\appendix
\section{Loop and theta values in the binor calculus}

\subsection{Premises and conventions}

The binor calculus assigns a number to a closed diagram of strands by two rules: a closed loop counts $-2$, and a crossing is minus the sum of the two ways of joining its four ends without a crossing. We realise these rules by tensors of SU(2), evaluate the closed line and the theta net, and fix the factor between a trivalent vertex and a $3jm$ node. From representation theory we use Schur's lemma and the Clebsch--Gordan series. Angular momenta are in units of $\hbar$.

Let $V=\mathbb{C}^2$ be the space of a spin $1/2$, with orthonormal basis $|+\rangle$, $|-\rangle$. The indices $\alpha,\beta,\gamma,\delta$ take the values $\pm$ and are summed when repeated. The antisymmetric symbol has $\epsilon_{+-}=-\epsilon_{-+}=1$ and obeys
\begin{equation}
\epsilon_{\alpha\beta}\epsilon_{\gamma\delta}
=\delta_{\alpha\gamma}\delta_{\beta\delta}-\delta_{\alpha\delta}\delta_{\beta\gamma},
\qquad
\epsilon_{\alpha\beta}\epsilon_{\gamma\beta}=\delta_{\alpha\gamma}.
\label{eq:eps}
\end{equation}
Both sides of the first identity are antisymmetric in $\alpha\beta$ and in $\gamma\delta$, and both equal $1$ for $\alpha\beta=\gamma\delta=+-$, which proves it. The second is its contraction.

A diagram is read from bottom to top as a linear map between tensor powers of $V$, with one factor for each strand end. Pieces placed side by side are multiplied as a tensor product, and pieces stacked on one another are composed. A vertical strand is the identity. The other elementary pieces are the cup $U$, which creates two strands, the cap $U^{\mathsf T}$, which joins two strands, and the crossing $X$:
\begin{equation}
U=i\,\epsilon_{\alpha\beta}\,|\alpha\beta\rangle,\qquad
U^{\mathsf T}=i\,\epsilon_{\alpha\beta}\,\langle\alpha\beta|,\qquad
X=-P .
\label{eq:pieces}
\end{equation}
The first index belongs to the left strand, $P|\alpha\beta\rangle=|\beta\alpha\rangle$ is the exchange operator, and $\mathsf T$ denotes transposition without complex conjugation. Reflecting a diagram in a horizontal line therefore transposes its value. Since $g\epsilon g^{\mathsf T}=(\det g)\,\epsilon=\epsilon$ for $g$ in SU(2), the cup and the cap are invariant. The exchange commutes with $g\otimes g$, so every diagram commutes with rotations.

Three relations follow from (\ref{eq:eps}). First, the matrix $i\epsilon$ has square $\mathbf 1$, so a zigzag made of a cup and a cap can be straightened:
\begin{equation}
(U^{\mathsf T}\otimes\mathbf 1)(\mathbf 1\otimes U)
=(\mathbf 1\otimes U^{\mathsf T})(U\otimes\mathbf 1)=\mathbf 1 .
\label{eq:zigzag}
\end{equation}
Second, a cup closed by a cap has the value
\begin{equation}
U^{\mathsf T}U=i^2\,\epsilon_{\alpha\beta}\epsilon_{\alpha\beta}=-2 .
\label{eq:loop}
\end{equation}
Third, a cap followed by a cup, $E=UU^{\mathsf T}$, has the matrix elements $-\epsilon_{\alpha\beta}\epsilon_{\gamma\delta}$. Hence $E=P-\mathbf 1$, which is the binor identity
\begin{equation}
\mathbf 1+E+X=0 .
\label{eq:binor}
\end{equation}

By the theorem on planar isotopy of curves, two crossing-free drawings that are deformations of each other differ by the moves (\ref{eq:zigzag}) and by changes in the relative height of separate pieces. Neither operation changes the value, so a crossing-free diagram of $\ell$ closed curves equals $(-2)^\ell$. Equation (\ref{eq:binor}) reduces any closed diagram to a sum of such diagrams. A number computed from the tensors (\ref{eq:pieces}) is thus the number given by the two graphical rules.

\subsection{Antisymmetrised strands}

Draw a permutation $\sigma$ of $n$ strands as a succession of crossings of neighbours, and call the diagram $X_\sigma$. Each crossing carries a minus sign, and the number of crossings has the parity of $\sigma$. Therefore $X_\sigma=\operatorname{sgn}(\sigma)P_\sigma$, where $P_\sigma$ permutes the factors of $V^{\otimes n}$. The line with label $n$ is defined as the antisymmetrised sum of these diagrams:
\begin{equation}
A_n=\frac{1}{n!}\sum_{\sigma}\operatorname{sgn}(\sigma)\,X_\sigma
=\frac{1}{n!}\sum_{\sigma}P_\sigma .
\label{eq:An}
\end{equation}
Antisymmetrising the strands thus symmetrises the tensor indices. Multiplication by a fixed permutation reorders the sum, and so does inversion, which gives
\begin{equation}
P_\sigma A_n=A_nP_\sigma=A_n,\qquad
A_n^2=A_n=A_n^{\mathsf T}=A_n^\dagger .
\label{eq:proj}
\end{equation}
So $A_n$ is the orthogonal projector onto the space $V_n$ of symmetric tensors. If a cup is attached to two of its strands, exchanging those strands leaves $A_n$ unchanged and reverses the sign of the cup. Consequently $A_n$ annihilates such a cup.

A symmetric tensor is fixed by one component for each possible number of plus signs, so $V_n$ has dimension $n+1$. Put $j=n/2$, and let $|j\mu\rangle$ be the sum of the $\binom{n}{j+\mu}$ product states with $j+\mu$ plus signs, divided by the square root of their number. This state has $J_z=\mu$. The total lowering operator turns one plus into a minus, and it reaches each product state with $j+\mu-1$ plus signs in $j-\mu+1$ ways. With the ratio of the normalisation factors this gives
\begin{equation}
\begin{split}
J_-|j\mu\rangle
&=(j-\mu+1)\sqrt{\frac{j+\mu}{j-\mu+1}}\;|j,\mu-1\rangle\\
&=\sqrt{(j+\mu)(j-\mu+1)}\;|j,\mu-1\rangle .
\end{split}
\end{equation}
The line $A_n$ therefore carries spin $n/2$, and $|j\mu\rangle$ is the standard basis with Condon--Shortley phases.

\subsection{The closed line}

The closure $\operatorname{cl}M$ of an operator $M$ on $n$ strands joins each upper end to the corresponding lower end by arcs that pass to the right without crossing. For one strand, (\ref{eq:eps}) gives
\begin{equation}
\operatorname{cl}M=U^{\mathsf T}(M\otimes\mathbf 1)\,U
=-\epsilon_{\alpha\beta}M_{\alpha\gamma}\epsilon_{\gamma\beta}
=-\operatorname{tr}M .
\end{equation}
For a product $M_1\otimes\dots\otimes M_n$ the closure consists of $n$ nested curves, each contributing one factor $-\operatorname{tr}M_l$. Such products span the operators on $V^{\otimes n}$, so by linearity
\begin{equation}
\operatorname{cl}M=(-1)^n\operatorname{tr}M .
\label{eq:closure}
\end{equation}
The trace of a projector is the dimension of its range. The closed line of spin $n/2$ therefore has the value
\begin{equation}
\Delta_n\equiv\operatorname{cl}A_n=(-1)^n\,(n+1).
\label{eq:Delta}
\end{equation}

For $n=2$ the graphical rules give this value directly. By (\ref{eq:binor}),
\begin{equation}
A_2=\tfrac12(\mathbf 1-X)=\mathbf 1+\tfrac12E .
\label{eq:A2}
\end{equation}
The closure of the identity has two loops and that of $E$ has one, so $\Delta_2=(-2)^2+\tfrac12(-2)=3$.

\subsection{The vertex and the theta net}

Place three lines with labels $a$, $b$, $c$ side by side, in this order from left to right, and join their lower ends without crossings. Their spins are $j_1=a/2$, $j_2=b/2$, $j_3=c/2$. A strand that returned to its own line would be, or would enclose, a cup on two neighbouring strands of that line, and the diagram would vanish. We therefore let each strand join two different lines. From here on, $m$ counts the strands between the first and second lines, $n$ those between the second and third, and $p$ those between the first and third. Then
\begin{equation}
a=m+p,\qquad b=m+n,\qquad c=n+p,
\label{eq:abc}
\end{equation}
with the solution
\begin{equation}
m=j_1+j_2-j_3,\qquad n=j_2+j_3-j_1,\qquad p=j_1+j_3-j_2 .
\label{eq:mnp}
\end{equation}
These are non-negative integers if and only if $a+b+c$ is even and the three spins obey the triangle inequalities. Such a triple is called admissible, and we assume admissibility throughout. The total number of cups is
\begin{equation}
N=m+n+p=j_1+j_2+j_3 .
\end{equation}

Let $w$ be the tensor formed by these $N$ cups, with the $p$ cups between the outer lines passing below the others. The trivalent vertex is
\begin{equation}
v=(A_a\otimes A_b\otimes A_c)\,w=i^N u .
\label{eq:vertex}
\end{equation}
The tensor $u$ defined by this equation is real, because each cup is $i$ times a real tensor and the projectors are real.

The theta net joins the vertex to its mirror image. On each of its three edges two projectors meet and merge into one by (\ref{eq:proj}). Since the mirror image is the transpose,
\begin{equation}
\theta(a,b,c)=w^{\mathsf T}(A_a\otimes A_b\otimes A_c)\,w
=v^{\mathsf T}v=(-1)^N\|u\|^2 .
\label{eq:thetanorm}
\end{equation}
This fixes the sign of the net and reduces its magnitude to the norm of $u$.

\subsection{Reduction to a polynomial}

For two variables $x=(x_+,x_-)$ define the covector $\xi(x)=x_+\langle+|+x_-\langle-|$. To a tensor $t$ in $V^{\otimes a}$ assign the homogeneous polynomial $\xi(x)^{\otimes a}\,t$. The covector $\xi(x)^{\otimes a}$ is unchanged by permutations, so $t$ and $A_at$ have the same polynomial. For $j=a/2$ each product state in $|j\mu\rangle$ gives the same monomial, and hence
\begin{equation}
\xi(x)^{\otimes a}|j\mu\rangle=\sqrt{a!}\;e_{j\mu}(x),\qquad
e_{j\mu}(x)=\frac{x_+^{\,j+\mu}\,x_-^{\,j-\mu}}{\sqrt{(j+\mu)!\,(j-\mu)!}} .
\label{eq:mono}
\end{equation}
These monomials are linearly independent, so a symmetric tensor is determined by its polynomial.

Use the variables $x$, $y$, $z$ for the first, second and third line. The projectors in (\ref{eq:vertex}) drop out of the polynomial of $u$, and each symbol $\epsilon$ contributes one bracket of the form
\begin{equation}
[xy]=x_+y_--x_-y_+=-[yx].
\end{equation}
The polynomial of $u$ is thus
\begin{equation}
F_{mnp}=[xy]^m\,[yz]^n\,[xz]^p .
\label{eq:F}
\end{equation}
If $u_{\mu_1\mu_2\mu_3}$ are the components of $u$ in the basis $|j_1\mu_1\rangle|j_2\mu_2\rangle|j_3\mu_3\rangle$, then (\ref{eq:mono}) also gives
\begin{equation}
F_{mnp}=\sqrt{a!\,b!\,c!}\sum_{\mu_1\mu_2\mu_3}u_{\mu_1\mu_2\mu_3}\,
e_{j_1\mu_1}(x)\,e_{j_2\mu_2}(y)\,e_{j_3\mu_3}(z).
\label{eq:Fexp}
\end{equation}

On real polynomials in the six variables introduce the scalar product $(\,\cdot\,,\,\cdot\,)$ in which distinct monomials are orthogonal and the squared norm of a monomial is the product of the factorials of its exponents. The products of three $e_{j\mu}$ in (\ref{eq:Fexp}) are then orthonormal, so
\begin{equation}
\|u\|^2=\frac{K(m,n,p)}{a!\,b!\,c!},\qquad
K(m,n,p)=(F_{mnp},F_{mnp}).
\label{eq:Kdef}
\end{equation}
In this scalar product, multiplication by a variable is adjoint to differentiation with respect to it. For $x_+$ this follows from
\begin{equation}
(x_+\cdot x_+^{\,r},\,x_+^{\,r+1})=(r+1)!
=(x_+^{\,r},\,\partial_{x_+}x_+^{\,r+1}),
\end{equation}
since both sides vanish for other pairs of powers and the remaining variables supply equal factors. The adjoint of multiplication by $[xy]$ is therefore the operator
\begin{equation}
\Omega=\partial_{x_+}\partial_{y_-}-\partial_{x_-}\partial_{y_+} .
\end{equation}

\subsection{Evaluation of the theta net}

We need the action of $\Omega$ on $F_{mnp}$. For any polynomial $G$ the product rule gives
\begin{equation}
\begin{split}
\partial_{x_+}\partial_{y_-}\bigl([xy]G\bigr)
&=\bigl(1+x_+\partial_{x_+}+y_-\partial_{y_-}\bigr)G+[xy]\,\partial_{x_+}\partial_{y_-}G,\\
\partial_{x_-}\partial_{y_+}\bigl([xy]G\bigr)
&=-\bigl(1+x_-\partial_{x_-}+y_+\partial_{y_+}\bigr)G+[xy]\,\partial_{x_-}\partial_{y_+}G .
\end{split}
\end{equation}
Let $G$ be homogeneous of degree $d_x$ in $x$ and $d_y$ in $y$. Subtracting the second line from the first and using Euler's theorem on homogeneous functions, we obtain
\begin{equation}
\Omega\bigl([xy]G\bigr)=(2+d_x+d_y)\,G+[xy]\,\Omega G .
\label{eq:comm}
\end{equation}

Consider first $m=0$. In $F_{0np}=[yz]^n[xz]^p$ the $x$ derivatives act on the second factor and the $y$ derivatives on the first. The result is zero if $n$ or $p$ vanishes, and otherwise
\begin{equation}
\Omega F_{0np}=np\,[yz]^{n-1}[xz]^{p-1}
\bigl(z_-(-z_+)-(-z_+)z_-\bigr)=0 .
\label{eq:start}
\end{equation}
For $m\ge1$ take $G=F_{m-1,n,p}$ in (\ref{eq:comm}), so that $d_x=m-1+p$ and $d_y=m-1+n$. Induction on $m$, starting from (\ref{eq:start}), shows that $\Omega F_{mnp}=\lambda_mF_{m-1,n,p}$, where
\begin{equation}
\lambda_m=\lambda_{m-1}+2m+n+p,\qquad\lambda_0=0 .
\end{equation}
Summing the increments gives $\lambda_m=m(m+1)+m(n+p)$, that is,
\begin{equation}
\Omega F_{mnp}=m\,(N+1)\,F_{m-1,n,p} .
\label{eq:OmegaF}
\end{equation}
Moving one bracket $[xy]$ across the scalar product now yields a recursion for the norm:
\begin{equation}
\begin{split}
K(m,n,p)&=\bigl([xy]F_{m-1,n,p},\,F_{mnp}\bigr)
=\bigl(F_{m-1,n,p},\,\Omega F_{mnp}\bigr)\\
&=m\,(N+1)\,K(m-1,n,p).
\end{split}
\label{eq:rec}
\end{equation}

Exchanging $x$ with $z$ turns $F_{mnp}$ into $(-1)^NF_{nmp}$, and exchanging $y$ with $z$ turns it into $(-1)^nF_{pnm}$. Both exchanges preserve the scalar product. Hence $K$ is symmetric in its three arguments, and (\ref{eq:rec}) can be used to lower $n$ and $p$ as well. Lowering all three to zero takes $N$ steps and ends at $K(0,0,0)=1$. The first factors of the steps multiply to $m!\,n!\,p!$. The second factors run through $N+1,N,\dots,2$, because each step lowers the sum of the arguments by one. Thus
\begin{equation}
K(m,n,p)=(N+1)!\;m!\,n!\,p! .
\label{eq:K}
\end{equation}
Inserting this in (\ref{eq:Kdef}) and (\ref{eq:thetanorm}) gives the value of the theta net:
\begin{equation}
\theta(a,b,c)=(-1)^{m+n+p}\,
\frac{(m+n+p+1)!\;m!\,n!\,p!}{a!\,b!\,c!} .
\label{eq:theta}
\end{equation}
It holds for all non-negative integers $m,n,p$, with $a,b,c$ given by (\ref{eq:abc}), under the rules (\ref{eq:loop}) and (\ref{eq:binor}) and the normalisation (\ref{eq:An}). It is nonzero for every admissible triple.

For $p=0$ we have $a=m$, $c=n$ and $N=b$, and (\ref{eq:theta}) reduces to $\Delta_b$. For $m=n=p=1$ the net can be evaluated by inserting (\ref{eq:A2}) on each edge. The terms with no, one, two and three factors $E$ contain three, two, one and two loops respectively, so
\begin{equation}
\theta(2,2,2)=(-2)^3+\tfrac32(-2)^2+\tfrac34(-2)+\tfrac18(-2)^2=-3 ,
\end{equation}
in agreement with the value $-4!/(2!)^3$ from (\ref{eq:theta}).

\subsection{Normalisation against the $3jm$ node}

We define the $3jm$ symbol through the Clebsch--Gordan coefficients by
\begin{equation}
\begin{pmatrix}j_1&j_2&j_3\\ \mu_1&\mu_2&\mu_3\end{pmatrix}
=\frac{(-1)^{j_1-j_2-\mu_3}}{\sqrt{2j_3+1}}\,
\langle j_1\mu_1\,j_2\mu_2|j_3,-\mu_3\rangle ,
\label{eq:3jm}
\end{equation}
with the Condon--Shortley convention that the coefficients are real and $\langle j_1j_1\,j_2,j_3-j_1|j_3j_3\rangle>0$. The $3jm$ node is the tensor $\Psi$ in $V_a\otimes V_b\otimes V_c$ with these components. Up to a constant sign, (\ref{eq:3jm}) couples $j_1$ and $j_2$ to $j_3$ and then couples the result with the third spin to zero. So $\Psi$ is an invariant of unit norm.

By the Clebsch--Gordan series, spin $j_3$ occurs once in the product of $j_1$ and $j_2$, and the invariants form a space of dimension one. The tensor $u$ is invariant and real, and its squared norm is $|\theta|$. It follows that $u=\pm\sqrt{|\theta|}\,\Psi$, and a single component decides the sign.

Choose $\mu_1=j_1$, $\mu_2=j_3-j_1$, $\mu_3=-j_3$. Setting $x_-=z_+=0$ in (\ref{eq:F}) leaves the monomial $x_+^a\,y_+^n\,y_-^m\,z_-^c$ with coefficient $1$. Comparison with (\ref{eq:Fexp}) gives
\begin{equation}
u_{j_1,\,j_3-j_1,\,-j_3}=\sqrt{\frac{m!\,n!}{b!}}>0 .
\label{eq:ucomp}
\end{equation}
By (\ref{eq:3jm}), the same component of $\Psi$ has the sign $(-1)^{j_1-j_2+j_3}=(-1)^p$. Therefore $u=(-1)^p\sqrt{|\theta|}\,\Psi$, and the vertex and the node are related by
\begin{equation}
v_{\mu_1\mu_2\mu_3}=i^N(-1)^p\sqrt{|\theta(a,b,c)|}\;
\begin{pmatrix}j_1&j_2&j_3\\ \mu_1&\mu_2&\mu_3\end{pmatrix}.
\label{eq:norm}
\end{equation}
The phase refers to the cup (\ref{eq:pieces}) and to three upward legs ordered from left to right. Dividing (\ref{eq:ucomp}) by $(-1)^p\sqrt{|\theta|}$ gives the closed form
\begin{equation}
\begin{pmatrix}j_1&j_2&j_3\\ j_1&j_3-j_1&-j_3\end{pmatrix}
=(-1)^p\sqrt{\frac{a!\,c!}{(N+1)!\,p!}} .
\label{eq:edge}
\end{equation}

The loop and theta values also normalise the decomposition of two parallel lines. Bend the third leg of the vertex downwards with $c$ nested caps, and call the resulting map $Y_c:V_c\to V_a\otimes V_b$. The bubble $Y_c^{\mathsf T}Y_c$ commutes with rotations, so by Schur's lemma it is a multiple of $A_c$. Its closure is the theta net, while the closure of $A_c$ is $\Delta_c$. Hence
\begin{equation}
Y_c^{\mathsf T}Y_c=\frac{\theta(a,b,c)}{\Delta_c}\,A_c .
\end{equation}
The operator $(\Delta_c/\theta)\,Y_cY_c^{\mathsf T}$ is then idempotent, commutes with rotations, and has the subspace of spin $c/2$ as its range. Each spin occurs once in $V_a\otimes V_b$, so this operator is the projector onto that subspace. Summing over the admissible $c$ gives
\begin{equation}
A_a\otimes A_b=\sum_c\frac{\Delta_c}{\theta(a,b,c)}\;Y_cY_c^{\mathsf T}.
\end{equation}

\subsection{Illustration: dimer states of the Majumdar--Ghosh ring}

Take as a model of a frustrated spin chain a ring of $L$ spins $1/2$, with $L$ even and $L\ge4$, and the Hamiltonian
\begin{equation}
H=J\sum_{l=1}^{L}\Bigl(\mathbf S_l\cdot\mathbf S_{l+1}
+\tfrac12\,\mathbf S_l\cdot\mathbf S_{l+2}\Bigr),\qquad J>0,
\end{equation}
where site labels are read modulo $L$. The squared total spin of three sites has the eigenvalues $15/4$ and $3/4$. The projector onto spin $3/2$ of the sites $l,l+1,l+2$, which is $A_3$ on those sites, is therefore
\begin{equation}
\Pi_l=\tfrac12+\tfrac23\bigl(\mathbf S_l\cdot\mathbf S_{l+1}
+\mathbf S_{l+1}\cdot\mathbf S_{l+2}+\mathbf S_l\cdot\mathbf S_{l+2}\bigr).
\end{equation}
In the sum over $l$ each nearest-neighbour term appears twice, so
\begin{equation}
H=\tfrac34J\sum_{l=1}^{L}\Pi_l-\tfrac38JL .
\end{equation}
Let $s_{ll'}$ be the singlet $\epsilon_{\alpha\beta}|\alpha\beta\rangle/\sqrt2$, with the first index on site $l$. The two dimer states, each with $N=L/2$ singlets, are
\begin{equation}
D_1=s_{12}\,s_{34}\cdots s_{L-1,L},\qquad
D_2=s_{23}\,s_{45}\cdots s_{L,1}.
\end{equation}
In either state, any three consecutive sites contain a singlet. A singlet is proportional to a cup, which $A_3$ annihilates. Since the $\Pi_l$ are non-negative, both states are ground states, with energy $-3JL/8$.

Their overlap is a loop value. Arrange the sites $1,\dots,L$ in a row. A cup is $i\sqrt2$ times a singlet, and $s_{L,1}=-s_{1,L}$, so the two cup diagrams equal $(i\sqrt2)^ND_1$ and $-(i\sqrt2)^ND_2$. The mirror image of the first joins the second in a single loop. Thus $-(-2)^N\langle D_1|D_2\rangle=-2$, or
\begin{equation}
\eta\equiv\langle D_1|D_2\rangle=(-1)^N\,2^{1-N}.
\label{eq:eta}
\end{equation}
Translation by one site interchanges $D_1$ and $D_2$. Its normalised eigenstates with eigenvalues $\pm1$ are $D_\pm=(D_1\pm D_2)/\sqrt{2(1\pm\eta)}$.

Now let $L=6k$, and divide the ring into three sublattices containing the sites $l\equiv1,2,3$ modulo $3$. Each has $2k$ spins. The projector onto the states in which every sublattice has its maximal spin $k$ is $Q=A_{2k}\otimes A_{2k}\otimes A_{2k}$, with one factor for each sublattice. Assign the variables $x,y,z$ to the three sublattices. In $D_1$ the singlets $s_{12}s_{34}s_{56}$ give the brackets $[xy][zx][yz]$, and in $D_2$ the singlets $s_{23}s_{45}s_{67}$ give $[yz][xy][zx]$. The pattern repeats $k$ times, so both states have the polynomial $2^{-N/2}(-1)^kF_{kkk}$, with $N=3k$. The sign $(-1)^k$ cancels the sign $(-1)^p$ between $u$ and $\Psi$, leaving
\begin{equation}
QD_1=QD_2=\sqrt W\,\Psi,\qquad
W=\frac{|\theta(2k,2k,2k)|}{2^{3k}}
=\frac{(3k+1)!\,(k!)^3}{2^{3k}\,[(2k)!]^3}.
\label{eq:W}
\end{equation}
Here $W$ is the probability of finding all three sublattice spins maximal in either dimer state. The corresponding probabilities in the translation eigenstates are
\begin{equation}
W_+=\frac{2W}{1+\eta},\qquad W_-=0 .
\label{eq:Wpm}
\end{equation}

For a model ring of $L=12$ sites we have $m=n=p=k=2$, $N=6$ and $a=b=c=4$. Equations (\ref{eq:theta}) and (\ref{eq:eta}) give $\theta(4,4,4)=$ 2.917 and $\eta=$ 0.03125. The probability that all three sublattices carry spin $2$ is then $W=$ 0.04557 in either dimer state and $W_+=$ 0.08838 in the translation-invariant combination, independently of $J$.

The node $\Psi$ distributes this probability over the sublattice magnetisations. For $(\mu_1,\mu_2,\mu_3)=(2,0,-2)$ the $3jm$ symbol (\ref{eq:edge}) is 0.2390. Multiplying its square by $W$ gives 0.002604 as the joint probability, in $D_1$, of maximal sublattice spins with these projections. The same probability can be counted directly. With the first sublattice fully up and the third fully down, the singlets force $k$ specified spins of the second sublattice down and the other $k$ up. This configuration has probability $2^{-N}$ in $D_1$, and its squared overlap with the state $|k,0\rangle$ of the second sublattice is $1/\binom{2k}{k}$. The product of these two factors is 0.002604, equal to the value obtained from the theta net and the $3jm$ node.

The probability of maximal spin on all three sublattices is plotted against the ring size $L$, as $W$ for a dimer state, as $W_+$ for $D_+$, and as the joint probability with the projections $(k,0,-k)$ in a dimer state; only $L=6k$ describes a ring, and the curves interpolate the factorials between these sizes. The probability $W$ falls roughly exponentially with $L$, and the joint probability falls faster because the squared $3jm$ symbol also decreases. The points $W_+$ start from $1$ at $L=6$ and approach $2W$ as the loop value $\eta$ of the overlap dies out.

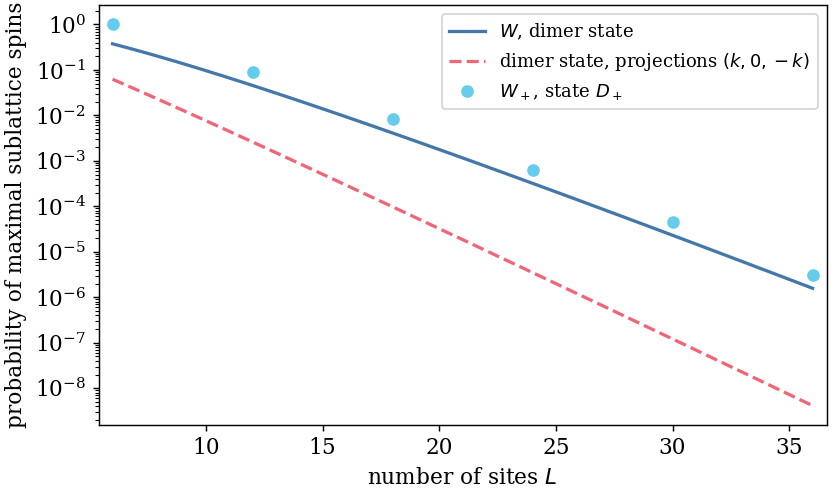

